# How long does the n-th pad last on one ageing conditioner disc?

## Question

I plan consumables for a copper polishing step. The pad has shallow grooves, and I replace it once the conditioner has taken 300 µm off its surface. The conditioner disc stays on the tool when the pad is changed, and it gets blunter with use: its pad cut rate falls as $w_0e^{-t/\tau}$, where $t$ is the time the disc has spent conditioning.

My notes say that the $n$-th pad on the disc lasts

$$L_n=\tau\ln\frac{1-(n-1)q}{1-nq},\qquad q=\frac{g}{w_0\tau},$$

and that a pad with $nq\ge 1$ never reaches its groove limit. Can this be derived in two ways that don't lean on each other? I would also like to know what each way takes for granted, because my next pad may be made of a different material.

## Answer

The formula holds for $nq<1$, and so does the statement about $nq\ge1$. The first derivation below adds up the pad material removed over time. The second follows the disc's cut rate as a function of the depth it has already removed.

### Conventions and shared premises

- The clock $t$ runs while the disc is conditioning a pad. It stops at other times and is not reset when the pad is changed. All lives $L_n$ are measured on this clock.
- The cut rate $w$ is the thickness of pad removed per unit of clock time. At $t=0$ the disc is new and $w=w_0$.
- The conditioner is the sole cause of pad wear, and it leaves the groove floors where they are. The grooves therefore lose as much depth as the pad surface recedes.
- Every new pad has the same usable groove depth $g$, and is replaced when that depth is used up.
- Changing the pad changes neither the disc nor the law for $w$.
- The constants $w_0$, $\tau$ and $g$ are positive.

Let $z$ be the total depth the disc has removed, summed over all pads so far. Pad $n$ is mounted at $z=(n-1)g$ and reaches its limit at $z=ng$.

### First derivation: add up the removed depth

The depth removed up to time $t$ is the integral of the cut rate:

$$z(t)=\int_0^t w_0e^{-t'/\tau}\,dt'=w_0\tau\left(1-e^{-t/\tau}\right).$$

This function is continuous and strictly increasing. It starts at zero and approaches $w_0\tau$, but stays below that value at every finite time. Each depth from zero up to, but not including, $w_0\tau$ is thus reached at one definite time. A depth of $w_0\tau$ or more is never reached.

Let $T_n$ be the clock time at which pad $n$ reaches its limit. It satisfies $z(T_n)=ng$, or

$$1-e^{-T_n/\tau}=\frac{ng}{w_0\tau}=nq.$$

For $nq<1$ the solution is

$$T_n=-\tau\ln(1-nq).$$

Pad $n$ was mounted at $T_{n-1}$, with $T_0=0$. Its life is the difference of two successive change times:

$$L_n=T_n-T_{n-1}=-\tau\ln(1-nq)+\tau\ln\bigl(1-(n-1)q\bigr)=\tau\ln\frac{1-(n-1)q}{1-nq}.$$

For $nq\ge1$ the required total depth $ng$ is at least $w_0\tau$, which the disc does not reach in any finite time. Pad $n$ then never reaches its groove limit. This includes the borderline case $nq=1$, in which the removed depth approaches the limit without attaining it.

### Second derivation: follow the cut rate against depth

This route does not integrate the exponential over time. It starts from two local statements. Differentiating the given law yields the first, and the definition of cut rate is the second:

$$\frac{dw}{dt}=-\frac{w}{\tau},\qquad \frac{dz}{dt}=w.$$

Since $w>0$, the depth $z$ increases steadily and can replace time as the independent variable. Dividing the first equation by the second gives

$$\frac{dw}{dz}=-\frac1\tau,\qquad\text{so}\qquad w=w_0-\frac z\tau .$$

The cut rate falls along a straight line when plotted against removed depth. Each finished pad removes the same depth $g$, so it costs the disc the same amount of cut rate, $g/\tau=qw_0$. After $k$ finished pads the rate is

$$v_k=w_0(1-kq).$$

A thin layer $dz$ takes the time $dt=dz/w$. The life of pad $n$ is the sum of these times over its own layers:

$$L_n=\int_{(n-1)g}^{ng}\frac{dz}{w_0-z/\tau}
=\tau\ln\frac{w_0\tau-(n-1)g}{w_0\tau-ng}.$$

Dividing numerator and denominator by $w_0\tau$ gives

$$L_n=\tau\ln\frac{v_{n-1}}{v_n}=\tau\ln\frac{1-(n-1)q}{1-nq}.$$

This requires $v_n>0$, which is the condition $nq<1$.

Now take a pad that is mounted while the disc still cuts, so $(n-1)q<1$, but for which $nq\ge1$. The time from mounting it to reaching total depth $z$ is

$$\tau\ln\frac{w_0\tau-(n-1)g}{w_0\tau-z}.$$

It grows without bound as $z$ approaches $w_0\tau$ from below. The groove limit lies at $ng\ge w_0\tau$, so no finite time is enough. Any pad with a still higher number would have to wait for this one to finish, and is never mounted.

### Numbers for a shallow-groove pad

Your groove depth is $g$ = 300 µm. For the disc I use a model with an assumed initial cut rate $w_0$ = 40 µm/h and an assumed decay time $\tau$ = 25 h. The lives below belong to this model.

The disc's total cutting capacity is $w_0\tau$ = 1000 µm, which gives $q$ = 0.300.

| Pad | $nq$ | Cut rate when mounted (µm/h) | Cut rate at groove limit (µm/h) | Life (h) |
|---|---|---|---|---|
| 1 | 0.300 | 40 | 28 | 8.92 |
| 2 | 0.600 | 28 | 16 | 14.0 |
| 3 | 0.900 | 16 | 4 | 34.7 |
| 4 | 1.20 | 4 | not reached | no finite life |

The third pad lasts 3.89 times as long as the first. It reaches its limit after 57.6 h on the disc clock.

The fourth pad is mounted when the disc has 100 µm of cutting capacity left. If $u$ is the time since mounting, the depth removed from this pad is

$$(w_0\tau-3g)\left(1-e^{-u/\tau}\right).$$

However long it runs, it loses less than 100 µm of its 300 µm. Its groove depth can no longer serve as the signal for a change.

The plot below shows the total removed depth $z$ against the disc clock for $g$ = 300 µm, $w_0$ = 40 µm/h and $\tau$ = 25 h. The points where the first three pads reach their limits are equally spaced in depth but lie further and further apart in time. The curve then levels off towards the capacity $w_0\tau$, which lies below the depth needed to finish the fourth pad.

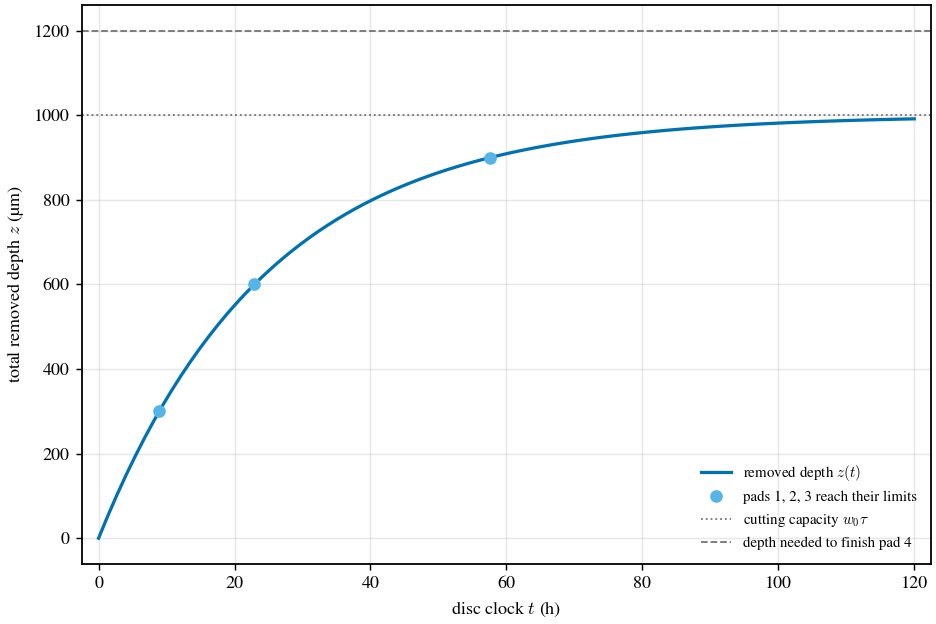

**A spreadsheet trap.** If $(n-1)q>1$, the numerator and denominator in the logarithm are both negative. Their quotient is positive and less than 1, so the formula returns a negative life instead of an error. In this model that happens at $n=5$, where it would give −22.9 h. Test $nq<1$ before evaluating the logarithm.

### Two checks on the formula

**A disc that does not age.** Hold $g/w_0$ fixed and let $\tau$ grow without bound. Then $q=(g/w_0)/\tau$ tends to zero, and

$$L_n=\tau\ln\left(1+\frac{q}{1-nq}\right)\;\longrightarrow\;\tau q=\frac g{w_0}.$$

Every pad lasts for the groove depth divided by a constant cut rate, as it must.

**The order of the lives.** In the same form, $q/(1-nq)$ increases with $n$ as long as $nq<1$. Each finished pad therefore lasts longer than the one before it.

### Predicting the next pad from the last one

The equal steps in cut rate lead to a relation between neighbouring lives. If pads $n$ and $n+1$ both reach their limits, then

$$v_{n-1}-v_n=v_n-v_{n+1}.$$

Divide by $v_n$ and use $v_{n-1}/v_n=e^{L_n/\tau}$ and $v_{n+1}/v_n=e^{-L_{n+1}/\tau}$:

$$e^{L_n/\tau}+e^{-L_{n+1}/\tau}=2,
\qquad
L_{n+1}=-\tau\ln\left(2-e^{L_n/\tau}\right).$$

The next life follows from the last one and $\tau$, without $g$ or $w_0$. The condition for a finite next life is $e^{L_n/\tau}<2$. Inserting the formula for $L_n$ turns this into

$$1-(n-1)q<2(1-nq)\quad\Longleftrightarrow\quad (n+1)q<1,$$

which is the original condition applied to pad $n+1$. This gives a simple rule: **if a pad lasted $\tau\ln2$ or longer, the next pad on that disc will never reach its groove limit.** In the model $\tau\ln2$ is 17.3 h. The second pad stays below this threshold and the third exceeds it, in agreement with the table.

The same relation lets you find $\tau$ from two logged lives $L_1<L_2$. Put $u=1/\tau$ and look for a positive zero of

$$f(u)=e^{L_1u}+e^{-L_2u}-2.$$

Here $f(0)=0$, the initial slope $L_1-L_2$ is negative, the second derivative is positive everywhere, and $f$ grows without bound for large $u$. There is therefore one positive zero. With $\tau$ known, the first life gives the initial cut rate:

$$w_0=\frac{g}{\tau\left(1-e^{-L_1/\tau}\right)}.$$

### What each route assumes

Both routes use the shared premises listed at the start. They differ in what they need to know about the disc.

**The first route needs the cut rate as a function of the disc clock.** The exponential form enters when the integral is evaluated and when $z(T_n)=ng$ is solved for $T_n$. For another positive, continuous rate law $w(t)$ the method still works: integrate it, find the times at which the integral equals $(n-1)g$ and $ng$, and subtract. If the integral has a finite limit as $t\to\infty$, pads that need that total depth or more never finish.

**The second route needs the cut rate as a function of removed depth.** The calculation of the life uses the straight line $w=w_0-z/\tau$ and the fact that $w$ is positive. It does not need to know when a given rate occurred. For another positive, continuous law $w(z)$, the life is the integral of $1/w(z)$ over the pad's layers.

As long as all pads are cut alike, the two descriptions are equivalent. The second derivation obtained the straight line from the exponential. Conversely, differentiating $w=w_0-z/\tau$ in time and using $dz/dt=w$ gives $dw/dt=-w/\tau$, whose solution with $w(0)=w_0$ is the exponential.

### Why this matters for a different pad material

Suppose the second pad is cut $\sigma$ times as fast as the first pad would be by the same disc in the same state. Let $a$ be the cut rate the disc would have on the first material. On the second pad the actual rate is $w=\sigma a$. You now have to decide what makes the disc blunt.

**If time on the clock blunts it,** then $a=w_0e^{-t/\tau}$ on both pads. The second pad reaches its limit when

$$g=\sigma w_0\tau\left(e^{-T_1/\tau}-e^{-T_2/\tau}\right).$$

With $e^{-T_1/\tau}=1-q$ this gives $e^{-T_2/\tau}=1-q-q/\sigma$, and hence

$$L_2^{\text{clock}}=\tau\ln\frac{1-q}{1-q-q/\sigma},\qquad \frac q\sigma<1-q.$$

**If removed depth blunts it,** then $a=w_0-z/\tau$ on both pads, and

$$L_2^{\text{depth}}=\int_g^{2g}\frac{dz}{\sigma\,(w_0-z/\tau)}=\frac\tau\sigma\ln\frac{1-q}{1-2q},\qquad 2q<1.$$

For $\sigma=1$ both expressions reduce to the original $L_2$. For an assumed $\sigma$ = 0.5 and the disc parameters above, they give 48.6 h and 28.0 h respectively. The clock version is longer because the disc goes on ageing at its full pace while it cuts the second pad slowly.

So the formula in your notes applies while every pad is cut alike. Once the pad material changes, use the expression that matches how your disc ages. If $q$, $\tau$ and $\sigma$ are known separately, the logged life of one pad of the new material can be compared with the two predictions.